# Band bending and diffusion time in a depleted spherical particle

## Statement

An n-type semiconductor sphere of radius $r_0$ has donor density $N_D$ and relative static permittivity $\varepsilon$. A shell of thickness $W$ beneath its surface is depleted of electrons. The potential drop from the centre to the surface is

$$\phi_{sc}=\frac{kT}{6e}\left(\frac{W}{L_D}\right)^2\left(3-\frac{2W}{r_0}\right),\qquad L_D^2=\frac{\varepsilon\varepsilon_0kT}{e^2N_D}.\tag{1}$$

The drop is largest when the whole sphere is depleted, $W=r_0$:

$$\phi_{max}=\frac{eN_Dr_0^2}{6\varepsilon\varepsilon_0}=\frac{kT}{6e}\left(\frac{r_0}{L_D}\right)^2.\tag{2}$$

For a given drop $0\le\phi_{sc}\le\phi_{max}$, the depletion depth is

$$\frac{W}{r_0}=\frac12-\sin\left[\frac13\arcsin\left(1-\frac{2\phi_{sc}}{\phi_{max}}\right)\right].\tag{3}$$

Holes that diffuse with coefficient $D$ to a perfectly absorbing surface, without drift or recombination in the interior, have the slowest decay time

$$\tau_1=\frac{r_0^2}{\pi^2D}.\tag{4}$$

If the fully depleted sphere's own field also acts on the holes, the slowest decay time $\tau$ satisfies

$$\frac{r_0^2}{D(\pi^2+3\beta+\beta^2)}\le\tau\le\frac{r_0^2}{D(\pi^2+3\beta)},\qquad\beta=\frac{e\phi_{max}}{kT}.\tag{5}$$

## Premises and conventions

SI units are used, $e>0$ is the elementary charge, and $r$ is the distance from the centre. The electrostatic potential is $\phi(r)$, and $\phi_{sc}=\phi(0)-\phi(r_0)$. An electron has potential energy $-e\phi$, so a positive $\phi_{sc}$ means that the bands bend upwards by $e\phi_{sc}$ from the centre to the surface.

The electrostatic premises are:

1. The permittivity $\varepsilon\varepsilon_0$ is a scalar and is uniform inside the sphere.
2. The donors are fully ionised and are represented by a uniform charge density $eN_D$. The charge of holes is left out.
3. For equations (1) and (3), the depletion edge is sharp. With $a=r_0-W$, the net charge density is zero for $r<a$ and $eN_D$ for $a<r<r_0$.
4. The compensating charge lies on or outside the surface and is spherically symmetric. The surface is therefore an equipotential.

For equation (4), the hole density $p$ obeys $\partial p/\partial t=D\nabla^2p$ with uniform $D$, is finite at the centre and vanishes at $r=r_0$. For equation (5), a drift term is added, with the hole mobility given by the Einstein relation $\mu=eD/(kT)$.

## Proof of the band bending

### Field and potential

By spherical symmetry, the electric field is radial. Gauss's law for a sphere of radius $r<a$ encloses no charge, so the field is zero there and the potential equals $\phi(0)$.

For $a\le r\le r_0$, the enclosed charge is that of the depleted shell between $a$ and $r$:

$$4\pi r^2\varepsilon\varepsilon_0E(r)=\frac{4\pi}{3}eN_D(r^3-a^3).$$

Hence

$$E(r)=\frac{eN_D}{3\varepsilon\varepsilon_0}\left(r-\frac{a^3}{r^2}\right).$$

Since $E=-d\phi/dr$, integration from $a$ to $r$ gives

$$\phi(0)-\phi(r)=\frac{eN_D}{3\varepsilon\varepsilon_0}\left[\frac{r^2-a^2}{2}+a^3\left(\frac1r-\frac1a\right)\right]
=\frac{eN_D}{6\varepsilon\varepsilon_0}\left(r^2-3a^2+\frac{2a^3}{r}\right).$$

The bracket factorises, because

$$(r-a)^2(r+2a)=r^3-3a^2r+2a^3.$$

Division by $r$ yields the potential profile

$$\phi(0)-\phi(r)=\frac{eN_D}{6\varepsilon\varepsilon_0}(r-a)^2\left(1+\frac{2a}{r}\right),\qquad a\le r\le r_0.\tag{6}$$

The case $a=0$ follows as the limit $a\to0$.

### Drop across the whole particle

At the surface, $r-a=W$ and

$$1+\frac{2a}{r_0}=1+\frac{2(r_0-W)}{r_0}=3-\frac{2W}{r_0}.$$

Equation (6) therefore becomes

$$\phi_{sc}=\frac{eN_DW^2}{6\varepsilon\varepsilon_0}\left(3-\frac{2W}{r_0}\right).\tag{7}$$

The definition of $L_D$ gives $eN_D/(\varepsilon\varepsilon_0)=kT/(eL_D^2)$. Substitution into (7) proves (1). The temperature cancels between $kT$ and $L_D^2$, so at fixed $W$, $N_D$ and $\varepsilon$ the drop does not depend on $T$.

For fixed $W$ and $r_0\to\infty$, equation (7) tends to the planar result $eN_DW^2/(2\varepsilon\varepsilon_0)$. The ratio of the spherical to the planar drop at the same $W$ is $1-2W/(3r_0)$, which falls to $1/3$ at full depletion.

### The maximum, with or without a sharp edge

The derivative of (7) with respect to $W$ is

$$\frac{d\phi_{sc}}{dW}=\frac{eN_DW}{\varepsilon\varepsilon_0}\left(1-\frac{W}{r_0}\right),$$

which is positive for $0<W<r_0$. The largest drop is thus reached at $W=r_0$, where (7) gives (2).

The drop in the sphere levels off as $W$ approaches $r_0$, whereas the planar drop at the same $W$ keeps rising and reaches three times $\phi_{max}$. Both drops are plotted in units of $\phi_{max}$ against $W/r_0$, and in this form the curves are the same for all $r_0$, $N_D$ and $\varepsilon$.

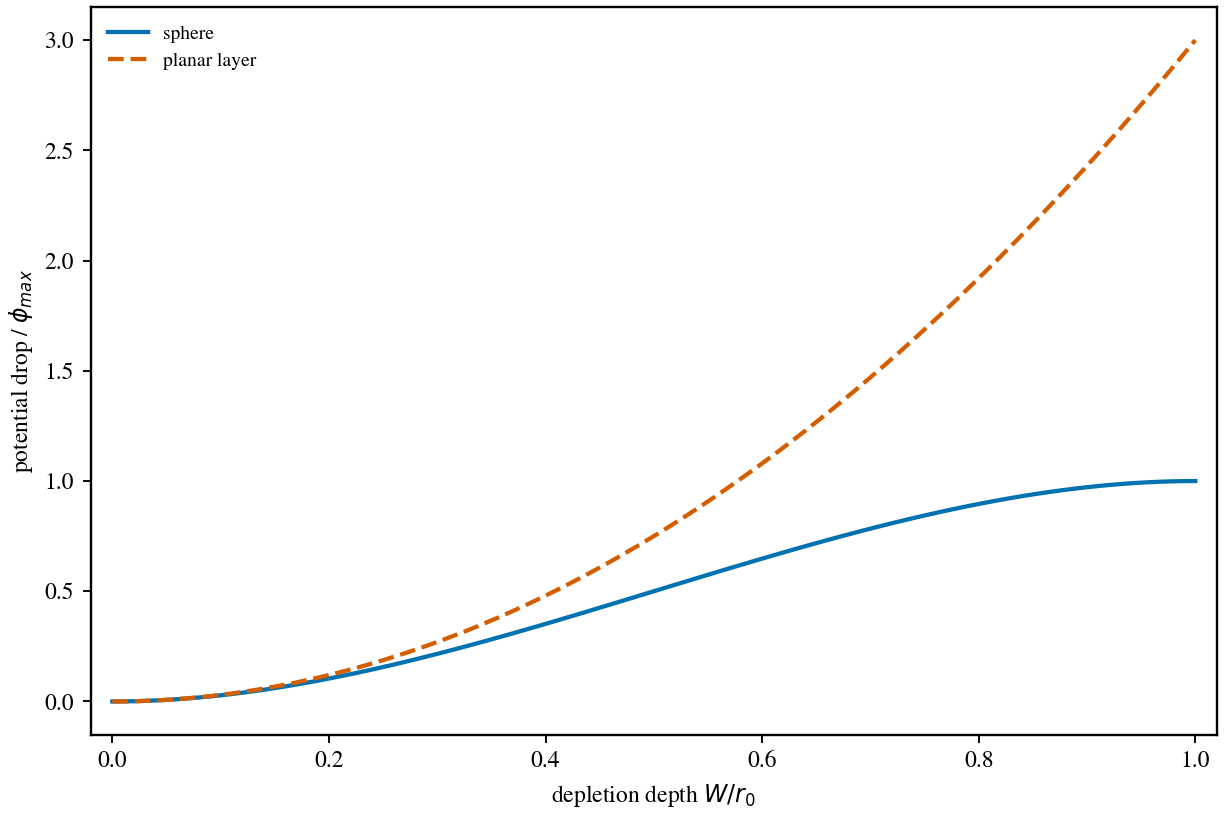

The same bound holds without premise 3. Let the net charge density be any spherically symmetric function $\rho(s)$ with $0\le\rho\le eN_D$. Gauss's law and integration of the field give

$$\phi_{sc}=\frac{1}{\varepsilon\varepsilon_0}\int_0^{r_0}\frac{dr}{r^2}\int_0^r\rho(s)s^2\,ds.$$

The double integral covers $0<s<r<r_0$. Integrating over $r$ first supplies the factor $\int_s^{r_0}dr/r^2=1/s-1/r_0$, so

$$\phi_{sc}=\frac{1}{\varepsilon\varepsilon_0}\int_0^{r_0}\rho(s)\,s\left(1-\frac{s}{r_0}\right)ds.\tag{8}$$

The weight of $\rho$ is nonnegative. Replacing $\rho$ by its upper limit $eN_D$ cannot lower the integral, and

$$\phi_{sc}\le\frac{eN_D}{\varepsilon\varepsilon_0}\left(\frac{r_0^2}{2}-\frac{r_0^2}{3}\right)=\phi_{max}.$$

### Depletion depth from the drop

Put $w=W/r_0$ and $v=\phi_{sc}/\phi_{max}$. Dividing (7) by (2) gives

$$v=w^2(3-2w).$$

The substitution $w=\frac12-\sin\theta$ turns this into

$$v=\left(\frac12-\sin\theta\right)^2(2+2\sin\theta)=\frac12-\frac12\left(3\sin\theta-4\sin^3\theta\right).$$

The last bracket is $\sin3\theta$, so $\sin3\theta=1-2v$. The range $0\le w\le1$ corresponds to $-\pi/6\le\theta\le\pi/6$, hence to $-\pi/2\le3\theta\le\pi/2$. This is the principal range of the arcsine, which proves (3) and selects its branch.

## Conditions on charge and equilibrium

### Sharp edge and thermal equilibrium

Suppose that nondegenerate electrons are in thermal equilibrium inside the particle, with $n\le N_D$ and $\rho=e(N_D-n)$. Boltzmann's law relates the densities at the surface and the centre:

$$\frac{n(r_0)}{n(0)}=\exp\left(-\frac{e\phi_{sc}}{kT}\right)\ge e^{-\beta}.\tag{9}$$

The inequality uses the general bound $\phi_{sc}\le\phi_{max}$. If $\beta$ is small, the electron density is nearly uniform at every stage of depletion. A sharp edge, with electrons at the centre and none at the surface, then contradicts (9). The fully depleted value (2) remains valid, since it requires the absence of electron charge throughout the sphere and no internal edge.

### Discrete donors

The mean number of donors in a particle is

$$\bar N=\frac{4\pi}{3}r_0^3N_D.\tag{10}$$

When $\bar N$ is small, the smooth density in premise 2 needs an interpretation. Consider one ionised donor at distance $s$ from the centre, inside an equipotential surface. Rotating the donor about the centre leaves the potential drop from centre to surface unchanged. Averaging over all directions replaces the donor by a uniformly charged shell of radius $s$ and charge $e$. The field of this shell is zero inside it and $e/(4\pi\varepsilon\varepsilon_0r^2)$ between it and the surface, so the donor contributes

$$\phi_1(s)=\frac{e}{4\pi\varepsilon\varepsilon_0}\left(\frac1s-\frac1{r_0}\right).\tag{11}$$

Poisson's equation is linear, so the contributions of several donors add. If donors are placed independently with mean density $N_D$, the expected number between $s$ and $s+ds$ is $4\pi s^2N_D\,ds$. The mean drop over many fully depleted particles is

$$\int_0^{r_0}4\pi s^2N_D\,\phi_1(s)\,ds=\frac{eN_D}{\varepsilon\varepsilon_0}\int_0^{r_0}\left(s-\frac{s^2}{r_0}\right)ds=\phi_{max}.$$

Thus (2) is an ensemble mean for discrete donors. An individual particle can have a larger drop. Independent placement also makes the number of donors Poisson distributed, so a fraction $e^{-\bar N}$ of the particles contains no donor.

## Proof of the diffusion time

### Spherically symmetric modes

For a density that depends on $r$ and $t$, put $u=rp$. The radial Laplacian gives

$$\nabla^2p=\frac1r\frac{\partial^2(rp)}{\partial r^2},$$

so the diffusion equation becomes $\partial u/\partial t=D\,\partial^2u/\partial r^2$. Finiteness of $p$ at the centre requires $u(0,t)=0$, and absorption requires $u(r_0,t)=0$. The separated solutions are

$$p_n(r,t)=\frac1r\sin\left(\frac{n\pi r}{r_0}\right)e^{-n^2t/\tau_1},\qquad n=1,2,3,\ldots$$

with $\tau_1=r_0^2/(\pi^2D)$. The mode $n=1$ decays most slowly among them.

### Modes with angular dependence

A general mode has the spatial form $u(r)Y_{lm}/r$ and decay rate $Dk^2$, where

$$-u''+\frac{l(l+1)}{r^2}u=k^2u,\qquad u(0)=u(r_0)=0.$$

Multiplication by $u$ and integration by parts give

$$k^2\int_0^{r_0}u^2dr=\int_0^{r_0}u'^2dr+l(l+1)\int_0^{r_0}\frac{u^2}{r^2}dr.$$

Expanding $u$ in the functions $\sin(n\pi r/r_0)$ shows that $\int u'^2dr\ge(\pi/r_0)^2\int u^2dr$. The last term is positive for $l\ge1$. Hence $k^2\ge\pi^2/r_0^2$, with equality for $l=0$ and $n=1$. This proves (4) for initial densities of any shape.

The function $\sin(\pi r/r_0)/r$ is positive inside the sphere. Its overlap with any nonnegative, nonzero initial density is therefore positive, and the slowest mode is present in each such decay.

### Decay time and mean arrival time

For a uniform initial density $p_0$, the sine expansion of $u(r,0)=p_0r$ follows from

$$\int_0^{r_0}r\sin\left(\frac{n\pi r}{r_0}\right)dr=\frac{(-1)^{n+1}r_0^2}{n\pi}.$$

The coefficient of the $n$th sine is $2p_0r_0(-1)^{n+1}/(n\pi)$. Multiplying the series by $4\pi r$, integrating over the sphere and dividing by the initial number $4\pi r_0^3p_0/3$ gives the fraction of holes that remain:

$$S(t)=\frac{6}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-n^2t/\tau_1}}{n^2}.$$

The arrival-time density is $-dS/dt$. Integration by parts gives the mean arrival time

$$\bar t=\int_0^\infty S\,dt=\frac{6\tau_1}{\pi^2}\sum_{n=1}^{\infty}\frac1{n^4}=\frac{r_0^2}{15D},\tag{12}$$

where $\sum n^{-4}=\pi^4/90$. The mean arrival time is shorter than $\tau_1$ because $\pi^2<15$.

### Effect of the depletion field

At full depletion, (6) with $a=0$ gives $\phi(r)-\phi(r_0)=\phi_{max}(1-x^2)$, where $x=r/r_0$. The hole energy divided by $kT$ is therefore $U=\beta(1-x^2)$, measured from its surface value. With derivatives taken in units of $r_0$, diffusion and drift obey

$$\frac{r_0^2}{D}\frac{\partial p}{\partial t}=\nabla\cdot(\nabla p+p\nabla U).$$

Set $p=e^{-U/2}g$. The first derivatives of $g$ cancel:

$$\frac{r_0^2}{D}\frac{\partial g}{\partial t}=\nabla^2g+\left(\frac12\nabla^2U-\frac14|\nabla U|^2\right)g.$$

Here $\nabla^2U=-6\beta$ and $|\nabla U|^2=4\beta^2x^2$. The scaled decay rates are thus the eigenvalues of

$$-\nabla^2+3\beta+\beta^2x^2$$

with $g=0$ at $x=1$. The lowest eigenvalue of $-\nabla^2$ is $\pi^2$, as proved above. Since $0\le x^2\le1$, the variational principle places the lowest eigenvalue of the full operator between $\pi^2+3\beta$ and $\pi^2+3\beta+\beta^2$. Inverting these rates proves (5). The field drives holes towards the surface and shortens the slowest decay time.

## Numerical illustration: an anatase particle

Take $r_0=$ 10 nm, $N_D=$ 10¹⁷ cm$^{-3}$ and $T=$ 298 K. The scalar permittivity of the model is set equal to the compiled static value for anatase parallel to the $c$ axis, $\varepsilon=$ 22.7 (Gonzalez et al.). The hole diffusion coefficient is an assumed model parameter, $D=$ 0.01 cm$^2$ s$^{-1}$.

The definition in (1) gives $L_D=$ 17.9 nm, which exceeds the particle radius. From (2), the largest drop is

$\phi_{max}=$ 1.33 mV.

The thermal voltage is $kT/e=$ 25.7 mV, so $\beta=$ 0.0517. The maximum bending is less than a tenth of the thermal voltage. By (9), the equilibrium electron density at the surface is at least 0.950 times that at the centre. A sharp internal depletion edge is therefore inconsistent with equilibrium in this model, and the value quoted is that of the fully depleted particle.

Equation (10) gives $\bar N=$ 0.419 donors per particle, fewer than one. The value of $\phi_{max}$ is thus a mean over many particles. With independent donor placement, a fraction 0.658 of them contains no donor and has no bending from donor charge. In a particle with one ionised donor at $s=r_0/2$, equation (11) gives a drop of 6.34 mV, which is larger than the mean.

For holes without drift, (4) gives $\tau_1=$ 10.1 ps, and (12) gives a mean arrival time of 6.67 ps from a uniform start. With the field of the smooth donor charge included, (5) places the slowest decay time between 9.9726 ps and 9.9752 ps. These times rest on the assumed $D$ and scale as $1/D$.